# Cross term in the mean voltage of a dual-frequency matrix sheath

## Statement

A sheath has a uniform, static density $n$ of singly charged positive ions and contains no negative charge. Its electron edge moves with amplitude $s_l$ at the low angular frequency $\omega_l$ and $s_h$ at the high angular frequency $\omega_h$. The ratio $\omega_h/\omega_l$ is irrational, and the sheath just collapses: the greatest lower bound of its width is zero. Its mean voltage, counted positive from electrode to plasma, is

$$\bar V=\frac{en}{2\varepsilon_0}\left(\frac32 s_l^2+\frac32 s_h^2+2s_ls_h\right).$$

For sinusoidal displacement-current densities of amplitudes $J_l$ and $J_h$, the motion amplitudes are $s_k=J_k/(en\omega_k)$, with $k=l,h$. Hence

$$\bar V=\frac{1}{2en\varepsilon_0}\left[\frac32\frac{J_l^2}{\omega_l^2}+\frac32\frac{J_h^2}{\omega_h^2}+\frac{2J_lJ_h}{\omega_l\omega_h}\right].$$

At fixed $n$ and $J_l$, a larger high-frequency current raises $\bar V$ through the cross term and through its own quadratic term. If the ion flux is steady and uniform across the sheath, the field gives each ion the mean energy $e\bar V$.

## Question

A C₄F₈/O₂ oxide etcher is driven at 2 and 60 MHz. Its powered sheath is modelled with an assumed ion density of 2 × 10¹⁶ m⁻³ and assumed current amplitudes $J_l=$ 80 A/m² and $J_h=$ 240 A/m². The gas mixture enters the model through $n$.

How does the mean energy given to an ion respond to each of these changes, made separately from the same starting point?

- **A.** The high-frequency current is switched off.
- **B.** The high-frequency current is doubled.
- **C.** The high frequency is halved to 30 MHz.
- **D.** The low-frequency current is doubled.
- **E.** The ion density is doubled.
- **F.** The high-frequency current is doubled, and the density is assumed to grow in proportion to it.

Quantities not named in a change keep their values. After each change the mean sheath width readjusts so that the sheath again just collapses.

## Prediction by reasoning

The controlling ratio is

$$r=\frac{s_h}{s_l}=\frac{J_h\omega_l}{J_l\omega_h},$$

here 0.100. It does not contain $n$. Relative to the voltage with low-frequency drive alone, the cross term adds $4r/3$, or 13.3 %, and the quadratic high-frequency term adds $r^2$, or 1 %.

**A: down.** Both additions disappear, and the low-frequency term remains.

**B: up.** The cross term doubles and the quadratic high-frequency term quadruples. The voltage gained exceeds the voltage lost in A, because $\bar V$ is a convex function of $J_h$.

**C: up, by the same amount as B.** The high-frequency drive enters through $J_h/\omega_h$, so halving the frequency at fixed current equals doubling the current at fixed frequency.

**D: up, by a factor between 2 and 4.** The low-frequency term quadruples, the cross term doubles and the quadratic high-frequency term stays. The factor is therefore below 4. It exceeds 2 because $r<\sqrt2$.

**E: down to one half.** At fixed currents each amplitude varies as $1/n$, so each product of two amplitudes varies as $1/n^2$. The prefactor contributes one power of $n$, which leaves $\bar V\propto1/n$.

**F: down, although the high-frequency current rises.** The low-frequency term halves, the cross term is unchanged and the quadratic high-frequency term doubles. For $r<1/\sqrt2$ the loss exceeds the gain.

## Prediction by calculation

Let a change multiply $J_l/\omega_l$ by $\lambda_l$, $J_h/\omega_h$ by $\lambda_h$ and $n$ by $\nu$. The current form of the result gives

$$\frac{\bar V'}{\bar V}=\frac{3\lambda_l^2+4\lambda_l\lambda_h r+3\lambda_h^2r^2}{\nu\,(3+4r+3r^2)}.$$

The starting amplitudes are $s_l=$ 1.99 mm and $s_h=$ 0.199 mm. The starting mean voltage is 1225 V, of which the cross term supplies 142.8 V.

| Change | $\lambda_l$ | $\lambda_h$ | $\nu$ | $\bar V'/\bar V$ | $\bar V'$ (V) | $\bar V'-\bar V$ (V) |
|---|---:|---:|---:|---:|---:|---:|
| A | 1 | 0 | 1 | 0.875 | 1071 | −153.6 |
| B | 1 | 2 | 1 | 1.14 | 1400 | 175.0 |
| C | 1 | 2 | 1 | 1.14 | 1400 | 175.0 |
| D | 2 | 1 | 1 | 3.74 | 4582 | 3357 |
| E | 1 | 1 | 2 | 0.500 | 612.5 | −612.5 |
| F | 1 | 2 | 2 | 0.571 | 700.0 | −525.0 |

The last column, read in eV, is the change in mean energy given to an ion. These values belong to the model with its assumed density and currents.

B and F differ in the response of the density. For a density $n\propto J_h^p$ at fixed $J_l$, $\omega_l$ and $\omega_h$, the logarithmic response is

$$\frac{d\ln\bar V}{d\ln J_h}=\frac{4r+6r^2}{3+4r+3r^2}-p.$$

At the starting point its sign changes at $p=$ 0.134. A small increase in high-frequency current raises the ion energy for a smaller $p$ and lowers it for a larger one.

At fixed density the mean voltage rises with the high-frequency current, whereas with a density proportional to that current it falls throughout the plotted range. Both curves are drawn for $J_l=$ 80 A/m² and frequencies of 2 and 60 MHz, and they cross at the starting point. The marks at twice the starting current show changes B and F.

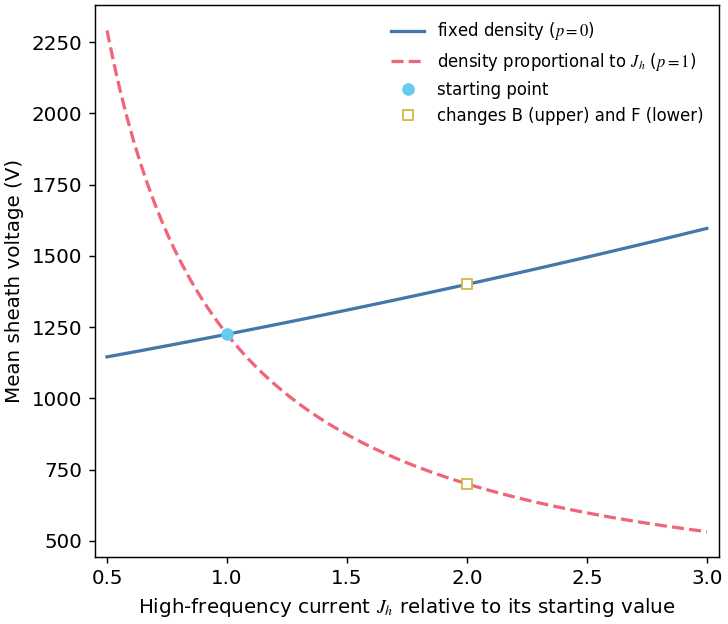

## Proof

**Voltage at one instant.** Let the electrode lie at $x=0$ and the electron edge at $x=s(t)$. The plasma beyond the edge is taken as neutral and field-free. Poisson's equation, $dE/dx=en/\varepsilon_0$, with $E(s)=0$, gives

$$E(x,t)=-\frac{en}{\varepsilon_0}(s-x),\qquad V(t)=-\int_0^sE\,dx=\frac{en}{2\varepsilon_0}s^2.$$

**Motion amplitudes.** The displacement-current density at the electrode is $\varepsilon_0\,\partial E(0,t)/\partial t=-en\,ds/dt$. A component of amplitude $J_k$ at $\omega_k$ therefore moves the edge with amplitude $s_k=J_k/(en\omega_k)$.

**Collapse.** Write

$$s=s_0+s_l\sin\theta_l+s_h\sin\theta_h,$$

where the phases $\theta_l$ and $\theta_h$ advance at $\omega_l$ and $\omega_h$. For an irrational frequency ratio the pair of phases comes arbitrarily close to every pair of values. The greatest lower bound of $s$ is thus $s_0-s_l-s_h$. Setting it to zero gives $s_0=s_l+s_h$.

The nominal frequencies of the etcher have the ratio 30. The model assumes free-running generators whose frequencies are offset from these values so that the ratio is irrational. Since $\bar V$ is continuous in both frequencies, the nominal values give its limit for vanishing offset.

**Average.** The sines and their product average to zero, and each squared sine averages to $1/2$. Therefore

$$\overline{s^2}=(s_l+s_h)^2+\frac{s_l^2}{2}+\frac{s_h^2}{2}
=\frac32s_l^2+\frac32s_h^2+2s_ls_h.$$

Multiplication by $en/(2\varepsilon_0)$ proves the voltage formula. The cross term comes from the square of the mean width: each motion pushes the mean edge outward by its own amplitude.

**Ion energy.** Let $\Gamma$ be the magnitude of the steady, uniform ion flux towards the electrode. The field does work on the ions at the rate $e\Gamma V(t)$ per unit area. Its time average, divided by $\Gamma$, is $e\bar V$ per ion.

**Sign in change F.** Apart from a common positive factor, the voltage changes by

$$\frac{3+8r+12r^2}{2}-(3+4r+3r^2)=3r^2-\frac32.$$

This is negative for $r<1/\sqrt2$, which proves the predicted fall.